\section*{Composition shift of an alloy grown near a mask}

\paragraph{Conventions.} The alloy $\mathrm{A}_x\mathrm{B}_{1-x}\mathrm{V}$ has the metals A and B on one sublattice and a group V element on the other. $J_i$ is the number of atoms of metal $i$ incorporated per unit area and time. A superscript 0 marks the reference, an unmasked substrate under the same gas supply. The fraction of A is $x$ on the reference, with $0<x<1$, and $x'$ at a given open point of the masked substrate. The growth enhancement of metal $i$ at that point is
\begin{equation}
E_i=\frac{J_i}{J_i^0}>0,\qquad i=\mathrm{A},\mathrm{B}.
\label{eq:def}
\end{equation}
Premises throughout: growth is steady, atoms stay where they are incorporated, and each metal atom adds the same volume $\Omega$ to the crystal.

\subsection*{Problem 1. Local growth rate and composition}

Express the local growth rate and $x'$ through $x$, $E_A$ and $E_B$. Invert the result.

\paragraph{Solution.} Let $J_{\mathrm t}=J_A^0+J_B^0$. Then $J_A^0=xJ_{\mathrm t}$ and $J_B^0=(1-x)J_{\mathrm t}$. By \eqref{eq:def} the local fluxes are $xE_AJ_{\mathrm t}$ and $(1-x)E_BJ_{\mathrm t}$. The growth rate $\Omega(J_A+J_B)$ is therefore the reference rate $\Omega J_{\mathrm t}$ times
\begin{equation}
\bar E=xE_A+(1-x)E_B .
\label{eq:mean}
\end{equation}
This composition-weighted mean is also the thickness ratio of layers grown for equal times. The local fraction is $J_A/(J_A+J_B)$:
\begin{equation}
x'=\frac{xE_A}{xE_A+(1-x)E_B},\qquad
\frac{x'}{1-x'}=\frac{E_A}{E_B}\,\frac{x}{1-x}.
\label{eq:frac}
\end{equation}
A factor common to both enhancements changes the thickness and cancels from the composition. Conversely, a thickness ratio and a local composition fix both enhancements:
\begin{equation}
E_A=\bar E\,\frac{x'}{x},\qquad E_B=\bar E\,\frac{1-x'}{1-x}.
\end{equation}

\subsection*{Problem 2. The shift}

(a) Find $\Delta x=x'-x$. (b) Expand it for a small difference of the enhancements. (c) At fixed $r=E_A/E_B\neq1$, find the alloy with the largest $|\Delta x|$.

\paragraph{Solution.} (a) Over the common denominator $\bar E$ the numerator is $x(E_A-\bar E)$. By \eqref{eq:mean}, $E_A-\bar E=(1-x)(E_A-E_B)$. Hence
\begin{equation}
\Delta x=x(1-x)\,\frac{E_A-E_B}{\bar E}.
\label{eq:shift}
\end{equation}
With the weighted mean in the denominator this holds for a difference of any size. The alloy is enriched in the metal with the larger enhancement.

(b) Introduce the arithmetic mean $M=(E_A+E_B)/2$ and the relative difference $\delta=(E_A-E_B)/M$. Then $E_A=M(1+\delta/2)$, $E_B=M(1-\delta/2)$ and $\bar E=M[1+(x-\frac12)\delta]$, so
\begin{equation}
\Delta x=\frac{x(1-x)\,\delta}{1+(x-\frac12)\delta}
=x(1-x)\,\frac{E_A-E_B}{M}+O(\delta^2).
\label{eq:small}
\end{equation}
To first order in $\delta$ either mean may be used. The first-order term equals the full shift times $1+(x-\frac12)\delta$.

(c) From \eqref{eq:frac}, $x'=rx/[1+(r-1)x]$. The shift tends to zero at $x=0$ and $x=1$ and keeps one sign between. It is stationary where $dx'/dx=r/[1+(r-1)x]^2=1$, which gives
\begin{equation}
x_*=\frac{1}{1+\sqrt r},\qquad
\Delta x_*=\frac{\sqrt r-1}{\sqrt r+1}.
\label{eq:max}
\end{equation}
Thus $|\Delta x|\le|\Delta x_*|$ for every $x$.

\subsection*{Problem 3. Enhancement by diffusion in the gas}

An infinitely long mask stripe covers $|y|<w/2$ of the plane $z=0$. Gas fills $z>0$. Take these premises for each metal precursor, with the index $i$ dropped:
\begin{itemize}
\item It is dilute, has concentration $c(y,z)$, and moves by steady diffusion with a constant coefficient $D$, without reacting in the gas.
\item The group V species is in excess. The open surface incorporates the flux $J=kc$, with $k$ independent of the alloy composition and of the other precursor.
\item The mask takes up nothing, nothing migrates along the surface, and the surface is treated as flat.
\item Far above the surface the supply flux is $J^0$, and the disturbance of $c$ by the mask tends to zero at large distance.
\end{itemize}
Derive an integral equation for $E(y)$.

\paragraph{Solution.} Define the length $\Lambda=D/k$. The concentration obeys $\nabla^2c=0$, with $\Lambda\,\partial_zc=c$ on the open surface and $\partial_zc=0$ on the mask. Without the mask,
\begin{equation}
c^0=c_{\mathrm s}\left(1+\frac z\Lambda\right),\qquad c_{\mathrm s}=\frac{J^0}{k}.
\end{equation}
Write $c=c^0+c_{\mathrm s}u$ and $\phi(y)=c(y,0)/c_{\mathrm s}=1+u(y,0)$. On the open surface $J=kc_{\mathrm s}\phi$, so there $E=\phi$. On the mask $\Lambda\,\partial_zu=-1$. The two boundary conditions combine into
\begin{equation}
\left(u-\Lambda\,\partial_zu\right)_{z=0}=
\begin{cases}\phi(y),&|y|<w/2,\\ 0,&|y|>w/2.\end{cases}
\label{eq:bc}
\end{equation}
The function $u$ is harmonic and decays with height, so its Fourier component of wave number $q$ varies as $e^{iqy-|q|z}$. The left side of \eqref{eq:bc} multiplies that component by $1+\Lambda|q|$. Division by this factor is a convolution in $y$:
\begin{equation}
\phi(y)=1+\int_{-w/2}^{w/2}G(y-y')\,\phi(y')\,dy',
\label{eq:int}
\end{equation}
where $G$ has the Fourier transform $1/(1+\Lambda|q|)$.

To write $G$, use the auxiliary functions of the sine and cosine integrals, for $s>0$:
\begin{align}
f(s)&=\int_0^\infty\frac{e^{-st}}{1+t^2}\,dt
=\mathrm{Ci}(s)\sin s+\left[\frac\pi2-\mathrm{Si}(s)\right]\cos s,\\
g(s)&=\int_0^\infty\frac{t\,e^{-st}}{1+t^2}\,dt
=-\mathrm{Ci}(s)\cos s+\left[\frac\pi2-\mathrm{Si}(s)\right]\sin s.
\end{align}
Here $\mathrm{Si}(s)=\int_0^s(\sin t/t)\,dt$ and $\mathrm{Ci}(s)=-\int_s^\infty(\cos t/t)\,dt$. The integrals show that $f$ and $g$ are positive and decreasing, that $f'=-g$ and $f(0)=\pi/2$, and that $f\sim1/s$ and $g\sim1/s^2$ for $s\to\infty$. The kernel is
\begin{equation}
G(y)=\frac{1}{\pi\Lambda}\,g\!\left(\frac{|y|}{\Lambda}\right).
\label{eq:kernel}
\end{equation}
Proof: $e^{-|y|t/\Lambda}$ has the transform $2\Lambda t/(t^2+\Lambda^2q^2)$, so \eqref{eq:kernel} has the transform
\begin{equation}
\frac2\pi\int_0^\infty\frac{t^2\,dt}{(1+t^2)(t^2+\Lambda^2q^2)}=\frac{1}{1+\Lambda|q|}.
\label{eq:ft}
\end{equation}
The supply $J^0$ has dropped out of \eqref{eq:int}, so the enhancements do not depend on $x$. A precursor enters through its length $\Lambda$ alone. Equal lengths give $E_A=E_B$ and no shift, whatever the mask width.

\subsection*{Problem 4. A sum rule}

Integrate $E-1$ over the open surface. What follows for $\Delta x$?

\paragraph{Solution.} Equation \eqref{eq:ft} at $q=0$ gives $\int G\,dy=1$. Integrating \eqref{eq:int} over all $y$ then yields $\int(\phi-1)\,dy=\int_{\mathrm{mask}}\phi\,dy$. Subtract $\int_{\mathrm{mask}}(\phi-1)\,dy$ from both sides:
\begin{equation}
\int_{\mathrm{open}}(E-1)\,dy=w .
\label{eq:sum}
\end{equation}
The supply that the mask rejects is incorporated in full on the open surface. The length $\Lambda$ sets its distribution and leaves its total unchanged.

Apply \eqref{eq:sum} to both metals, subtract, and use \eqref{eq:shift}:
\begin{equation}
\int_{\mathrm{open}}\bar E\,\Delta x\,dy
=x(1-x)\int_{\mathrm{open}}(E_A-E_B)\,dy=0 .
\label{eq:zero}
\end{equation}
Since $\bar E>0$, a shift that does not vanish everywhere must take both signs.

\subsection*{Problem 5. Profile and sign of the shift}

Approximate $\phi$ under the integral in \eqref{eq:int} by a constant $\phi_{\mathrm m}$, chosen so that \eqref{eq:sum} holds. Find $E$ at the distance $d=|y|-w/2$ from the mask edge. Which metal is enriched at the edge, and which far away?

\paragraph{Solution.} Put $a=w/\Lambda$. With \eqref{eq:kernel} and $g=-f'$,
\begin{equation}
E(d)-1=\frac{\phi_{\mathrm m}}{\pi}\left[f\!\left(\frac d\Lambda\right)-f\!\left(\frac d\Lambda+a\right)\right].
\end{equation}
Because $f\to0$ at infinity, the bracket integrates over $d>0$ to $\Lambda F(a)$, where
\begin{equation}
F(a)=\int_0^af(s)\,ds=g(a)+\ln a+\gamma .
\end{equation}
The last form follows from $g'=f-1/s$ and from $g(s)+\ln s\to-\gamma$ as $s\to0$, with $\gamma$ Euler's constant. The mask has two sides, so \eqref{eq:sum} reads $2\Lambda\phi_{\mathrm m}F(a)/\pi=w$. Hence $\phi_{\mathrm m}=\pi a/[2F(a)]$ and
\begin{equation}
E(d)=1+\frac{a}{2F(a)}\left[f\!\left(\frac d\Lambda\right)-f\!\left(\frac d\Lambda+a\right)\right].
\label{eq:profile}
\end{equation}
At the edge, and for $d\gg w,\Lambda$, where the bracket tends to $a\Lambda^2/d^2$,
\begin{equation}
E(0)=1+\frac{\pi/2-f(a)}{2F(a)/a},\qquad
E(d)-1\sim\frac{w^2}{2F(a)\,d^2}.
\label{eq:limits}
\end{equation}
As $a$ grows, $\pi/2-f(a)$ rises and $F(a)/a$, the mean of a decreasing function, falls. So $E(0)$ rises with $a$. $F(a)$ itself rises with $a$, so at fixed $w$ a shorter $\Lambda$ gives a lower distant tail. By \eqref{eq:shift}, the metal with the shorter $\Lambda$ is enriched at the edge and depleted far away.

\subsection*{Problem 6. InGaN wells beside an oxide stripe}

In$_{0.15}$Ga$_{0.85}$N wells, of reference thickness $h_0=3$ nm, grow on GaN beside an SiO$_2$ stripe of width $w=20\,\mu$m. Take A = In and B = Ga, with the premises of Problems 3 and 5. Assume the model lengths $\Lambda_{\mathrm{In}}=40\,\mu$m and $\Lambda_{\mathrm{Ga}}=10\,\mu$m. Give the model alloy a band gap fixed by its composition,
\begin{equation}
\varepsilon_{\mathrm g}=\varepsilon_{\mathrm{GaN}}-b\,x',
\label{eq:gap}
\end{equation}
with $\varepsilon_{\mathrm{GaN}}=3.44$ eV (compiled value at 300 K, Wing 2021) and an assumed slope $b=4$ eV. All results rest on these assumed parameters and are the model's.

(a) Find the composition, thickness and gap at the mask edge. (b) Follow them with distance. (c) Recompute the edge shift with $\phi$ allowed to vary across the mask. (d) Which reference fraction puts $x'=0.15$ at the edge?

\paragraph{Solution.} (a) The reduced widths are $a_{\mathrm{In}}=0.50$ and $a_{\mathrm{Ga}}=2.00$. For In, $f(a)=0.8605$ and $F(a)=0.5568$. For Ga, $f(a)=0.3990$ and $F(a)=1.4149$. Equations \eqref{eq:limits} and \eqref{eq:mean} give
\begin{equation}
E_{\mathrm{In}}=1.319,\qquad E_{\mathrm{Ga}}=1.828,\qquad \bar E=1.752.
\end{equation}
From \eqref{eq:frac} and \eqref{eq:shift},
\begin{equation}
x'=0.1129,\qquad \Delta x=-0.0371.
\end{equation}
Both metals are incorporated faster than on the reference. Gallium gains more, so the well is poorer in indium. Its thickness is $h=\bar Eh_0=5.26$ nm. By \eqref{eq:gap} the gap lies 148 meV above the reference value of 2.840 eV.

The relative difference is $\delta=-0.324$. The first-order term of \eqref{eq:small} is $-0.0413$, which is 1.11 times the full shift. At the same ratio $r=0.721$, \eqref{eq:max} puts the extreme shift $-0.0814$ at $x_*=0.541$. Interchanging the two assumed lengths reverses the sign at the edge: $\Delta x=0.0465$.

(b) Equation \eqref{eq:profile} for each metal, inserted in \eqref{eq:mean}, \eqref{eq:frac} and \eqref{eq:gap}, gives:
\begin{center}
\begin{tabular}{rccccrcc}
\hline
$d$ ($\mu$m) & $E_{\mathrm{In}}$ & $E_{\mathrm{Ga}}$ & $\bar E$ & $x'$ & $\Delta x$ & $h$ (nm) & $\varepsilon_{\mathrm g}$ (eV)\\
\hline
0 & 1.319 & 1.828 & 1.752 & 0.1129 & $-0.0371$ & 5.26 & 2.988\\
5 & 1.208 & 1.370 & 1.345 & 0.1346 & $-0.0154$ & 4.04 & 2.901\\
10 & 1.160 & 1.233 & 1.222 & 0.1424 & $-0.0076$ & 3.67 & 2.871\\
20 & 1.107 & 1.120 & 1.118 & 0.1486 & $-0.0014$ & 3.35 & 2.846\\
50 & 1.048 & 1.035 & 1.037 & 0.1516 & $0.0016$ & 3.11 & 2.834\\
100 & 1.020 & 1.011 & 1.013 & 0.1512 & $0.0012$ & 3.04 & 2.835\\
\hline
\end{tabular}
\end{center}
The shift takes both signs, as \eqref{eq:zero} requires. The enhancements cross at $d=25.8\,\mu$m. There the well has the reference composition and 1.089 times the reference thickness.

The plot below shows $\Delta x$ against $d$ at $x=0.15$ and $w=20\,\mu$m: the full shift and its first-order term for $\Lambda_{\mathrm{In}}=40\,\mu$m and $\Lambda_{\mathrm{Ga}}=10\,\mu$m, and the full shift with the two lengths interchanged. With the assumed lengths the well is depleted of indium near the edge, where the first-order term overstates the size of the shift, and weakly enriched beyond $d=25.8\,\mu$m. Interchanging the lengths reverses both signs and leaves the zero at the same distance.

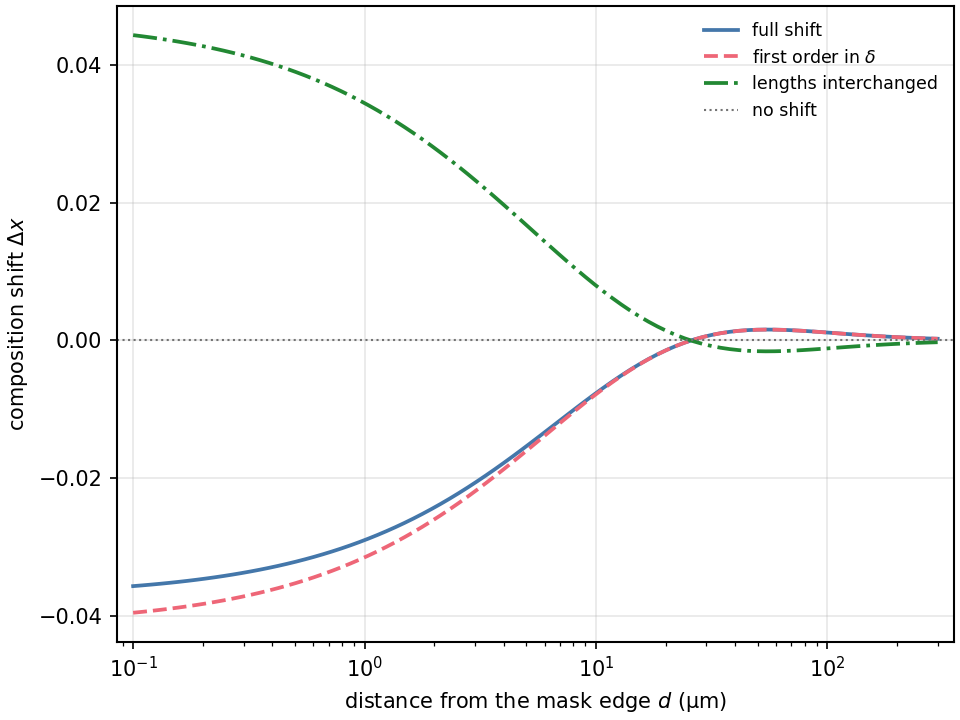

(c) Cut the mask into 12 equal strips, take $\phi$ constant on each, and impose \eqref{eq:int} at the strip centres. This gives 12 linear equations whose coefficients are integrals of $G$ over single strips, evaluated with $g=-f'$. Inserting their solution in \eqref{eq:int} at the edge gives $E_{\mathrm{In}}=1.317$, $E_{\mathrm{Ga}}=1.808$ and $\Delta x=-0.0361$. The shift found with a single constant $\phi_{\mathrm m}$ differs from this by less than a tenth of its size.

(d) The enhancements do not depend on $x$ (Problem 3), so the values of (a) still apply. Solve \eqref{eq:frac} for $x$ and set $x'=0.15$:
\begin{equation}
x=\frac{x'E_{\mathrm{Ga}}}{x'E_{\mathrm{Ga}}+(1-x')E_{\mathrm{In}}}=0.197.
\end{equation}
In the model, a supply that grows this indium fraction on unmasked GaN gives In$_{0.15}$Ga$_{0.85}$N wells at the edge of the SiO$_2$ stripe.